## Etch time of a transport-limited memory hole: one deck or two

### Problem

A vertical memory hole of total depth $H$ = 10 µm is to be etched through a model layer stack of a three-dimensional flash array. Two routes are compared.

* **Route 1:** one etch through the full depth $H$.
* **Route 2:** two decks of depth $H/2$ = 5 µm each. The lower deck is deposited and etched, and its hole is plugged. The upper deck is then deposited and etched down to the plug.

The model rests on these premises.

1. The hole is a circular cylinder of constant diameter $d$ with a flat bottom. The stack etches as a homogeneous medium.
2. The etch rate is proportional to the number of neutral reactants consumed per unit bottom area and time. Ions, where they are needed, are in sufficient supply at every depth.
3. Neutrals collide with the walls and not with each other. The walls are inert: they consume nothing and re-emit every neutral diffusely, with the cosine law.
4. A neutral that strikes the bottom reacts with probability $S$ and otherwise returns to the gas.
5. The flux profile in the hole is steady at each instant, while the depth $h$ grows.
6. The transport law of a long tube is applied at every depth from $h=0$ to $h=H$, without end corrections.
7. In Route 2 each etch starts from a flat surface that receives the full neutral flux, and $d$, $S$ and the initial rate are the same for both decks.

The parameters of the model are assumed: diameter $d$ = 100 nm, reaction probability $S$ = 0.08, and etch rate at zero depth $R_0$ = 8 nm/s. "Etch time" means the time during which a hole is being deepened. Deposition, plugging and plug removal are not counted.

(a) Derive the etch rate at depth $h$ and the time needed to reach depth $H$.

(b) Find the etch time of Route 1 and the rate at the end of the etch.

(c) Find the total etch time of Route 2 and the time saved.

(d) How deep is the single hole of Route 1 after the total etch time of Route 2?

(e) The joint between the decks is displaced by $\delta$ = 1 µm from the middle, at unchanged $H$. By how much does the total etch time of Route 2 change?

### Solution

#### (a) From wall collisions to the etch time

**Flux along the tube.** Let $z$ be the distance below the mouth, and let $J(z)$ be the number of neutrals that strike the wall per unit area and time. Because the walls are inert, $J(z)$ is also the emitted flux. Cosine emission gives an intensity $J/\pi$ per unit solid angle and unit area normal to the ray, and this intensity is conserved along the ray.

Consider a point in the cross-section at $z$ and a neutral travelling at angle $\theta$ to the downward axis. Trace its path back to the wall. If the transverse distance covered is $\rho$, the neutral left the wall at $z-\rho\cot\theta$. For a linear profile,

$$J(z-\rho\cot\theta)=J(z)-\rho\cot\theta\,\frac{dJ}{dz}.$$

A linear profile is consistent with inert walls away from the ends: a wall point receives equal weights from equal distances above and below, so the linear parts cancel and the incident flux equals $J(z)$.

The net downward flux through the point is the integral of intensity times $\cos\theta$ over all directions. The constant term $J(z)$ cancels between upward and downward directions, which leaves

$$\Gamma_{\text{point}}=-\frac{1}{\pi}\frac{dJ}{dz}\int_0^{2\pi}\rho\,d\varphi\int_0^{\pi}\cos^2\theta\,d\theta
=-\frac12\frac{dJ}{dz}\int_0^{2\pi}\rho\,d\varphi .$$

Now average over the cross-section of radius $a=d/2$. For a fixed direction $\varphi$, divide the disk into parallel chords at offset $y$, of length $c(y)=2\sqrt{a^2-y^2}$. Along each chord $\rho$ runs from 0 to $c$, which contributes $c^2/2$. Hence

$$\langle\rho\rangle=\frac{1}{\pi a^2}\int_{-a}^{a}\frac{c(y)^2}{2}\,dy=\frac{1}{\pi a^2}\,\frac{8a^3}{3}=\frac{8a}{3\pi}.$$

This value is the same for every $\varphi$, so the integral over $\varphi$ gives $2\pi\langle\rho\rangle=16a/3=8d/3$. The mean net flux is

$$\Gamma=-\frac{4d}{3}\,\frac{dJ}{dz}.$$

**Balance at the bottom.** Let $J_0$ be the flux that strikes the open surface and $J_b$ the flux that strikes the bottom. By premise 6, $J$ falls linearly from $J_0$ at $z=0$ to $J_b$ at $z=h$. In the steady state the net flux down the tube equals the consumption at the bottom:

$$\frac{4d}{3h}\,(J_0-J_b)=S J_b
\quad\Longrightarrow\quad
J_b=\frac{J_0}{1+\dfrac{3Sh}{4d}} .$$

**Etch rate.** Let $\Omega$ be the volume of stack removed per reacted neutral. Then $dh/dt=\Omega S J_b$, and at zero depth $R_0=\Omega S J_0$. Therefore

$$\frac{dh}{dt}=R(h)=\frac{R_0}{1+\dfrac{3Sh}{4d}} .$$

**Etch time.** Separating the variables and integrating from 0 to $H$ gives

$$t(H)=\frac{1}{R_0}\int_0^H\left(1+\frac{3Sh}{4d}\right)dh
=\frac{H}{R_0}\left[1+\frac{3SH}{8d}\right].$$

The factor $H/R_0$ is a length divided by a speed, and the bracket is dimensionless. The first term is the time at constant rate $R_0$. The second is the transport delay, which grows as $H^2$.

**Equal decks.** For $k$ decks of depth $H/k$, the total is

$$t_k=k\,\frac{H/k}{R_0}\left[1+\frac{3S(H/k)}{8d}\right]
=\frac{H}{R_0}\left[1+\frac{3SH}{8kd}\right].$$

Splitting leaves the linear term unchanged and divides the quadratic term by $k$.

#### (b) One etch through the full depth

With both lengths in nanometres, the dimensionless delay is

$$\frac{3SH}{8d}=\frac{3\times 0.08\times 10000\ \text{nm}}{8\times 100\ \text{nm}}=3.$$

The time at constant initial rate is

$$\frac{H}{R_0}=\frac{10000\ \text{nm}}{8\ \text{nm/s}}=1250\ \text{s}.$$

The etch time of Route 1 is therefore

$$t_1=1250\ \text{s}\times(1+3)=5000\ \text{s}.$$

The term $3Sh/(4d)$ in the rate equals twice the delay term when $h=H$, so the final rate is

$$R(H)=\frac{8\ \text{nm/s}}{1+2\times 3}=1.14\ \text{nm/s}.$$

#### (c) Two equal decks

For $k=2$ the delay term is halved:

$$t_2=1250\ \text{s}\times\left(1+\frac{3}{2}\right)=3125\ \text{s},$$

which is 1562.5 s per deck. The time saved is

$$t_1-t_2=\frac{3SH^2}{16\,d\,R_0}=1875\ \text{s},$$

or 37.5 % of $t_1$. Each deck ends at the rate $R(H/2)$ = 2 nm/s. The saving arises because the second half of the material is removed from a freshly opened surface and not at the bottom of a hole that is already 5 µm deep.

The saving also sets a break-even condition. If the additional deck requires an extra process time $\tau$, Route 2 has the shorter total time when $\tau<t_1-t_2$, that is, when $\tau$ is below 1875 s in this model. Process steps common to both routes cancel in this comparison.

#### (d) Depth of the single hole after time $t_2$

Replacing $H$ by $h$ in the result of part (a) gives a quadratic equation for the depth at time $t$:

$$\frac{3S}{8d}\,h^2+h-R_0t=0 .$$

Its positive root is

$$h(t)=\frac{4d}{3S}\left[\sqrt{1+\frac{3SR_0t}{2d}}-1\right].$$

The prefactor is a length, 1667 nm, and the second term under the root is dimensionless, with the value 30 at $t=t_2$. Hence

$$h(t_2)=1667\ \text{nm}\times\left[\sqrt{1+30}-1\right]=7.61\ \text{µm}.$$

When the two separate etches have together covered 10 µm, the single etch still has 2.39 µm to go.

The step from the total time $t_2$ to the single-hole depth $h(t_2)$ can be read from the elapsed etch time plotted against the total etched depth, summed over both decks for Route 2, at $d$ = 100 nm, $S$ = 0.08 and $R_0$ = 8 nm/s. The two curves coincide down to 5 µm; beyond it the fresh surface of the second deck makes the Route 2 curve less steep. At the time $t_2$, when the two decks reach the full depth, the curve of the single etch has only reached $h(t_2)$.

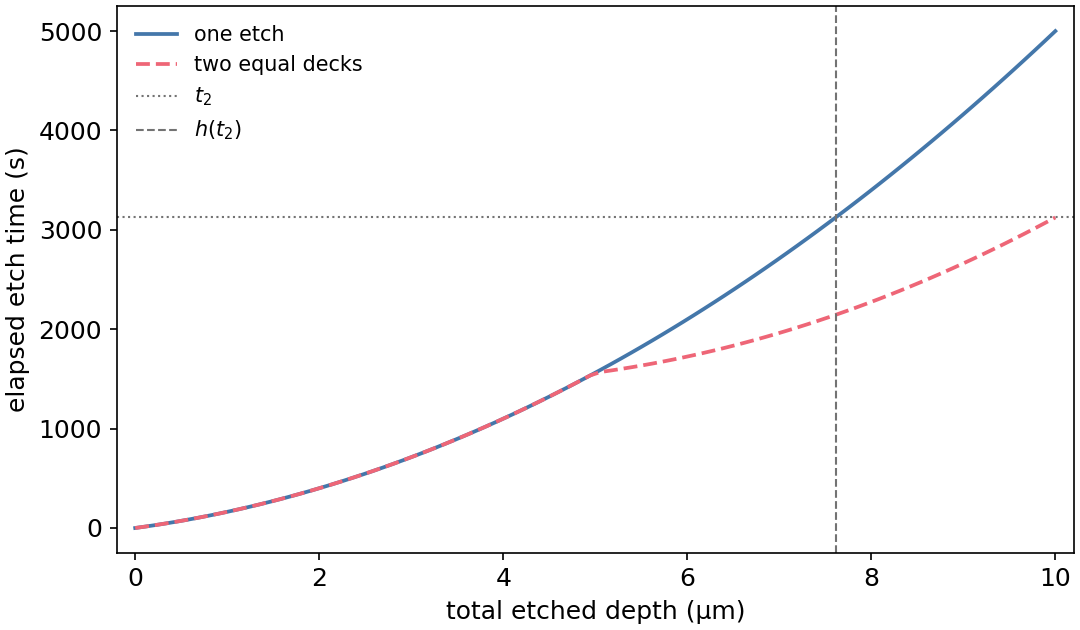

#### (e) Displaced joint

The decks now have depths $H/2+\delta$ and $H/2-\delta$. Their sum is still $H$, so the linear terms do not change. The sum of the squares is

$$\left(\frac H2+\delta\right)^2+\left(\frac H2-\delta\right)^2=\frac{H^2}{2}+2\delta^2 .$$

Multiplying the excess $2\delta^2$ by $3S/(8dR_0)$ gives the added time

$$\Delta t=\frac{3S\delta^2}{4\,d\,R_0}
=\frac{3\times 0.08\times(1000\ \text{nm})^2}{4\times 100\ \text{nm}\times 8\ \text{nm/s}}
=75.0\ \text{s}.$$

The total becomes 3200 s. Since $\Delta t$ is positive for either sign of $\delta$, the equal split gives the shortest total etch time for two decks under the stated premises.

### Results

| Quantity | Value |
|---|---:|
| One etch, $t_1$ | 5000 s |
| Two equal decks, $t_2$ | 3125 s |
| Etch time saved | 1875 s |
| Single-hole depth at $t_2$ | 7.61 µm |
| Added time for the displaced joint | 75.0 s |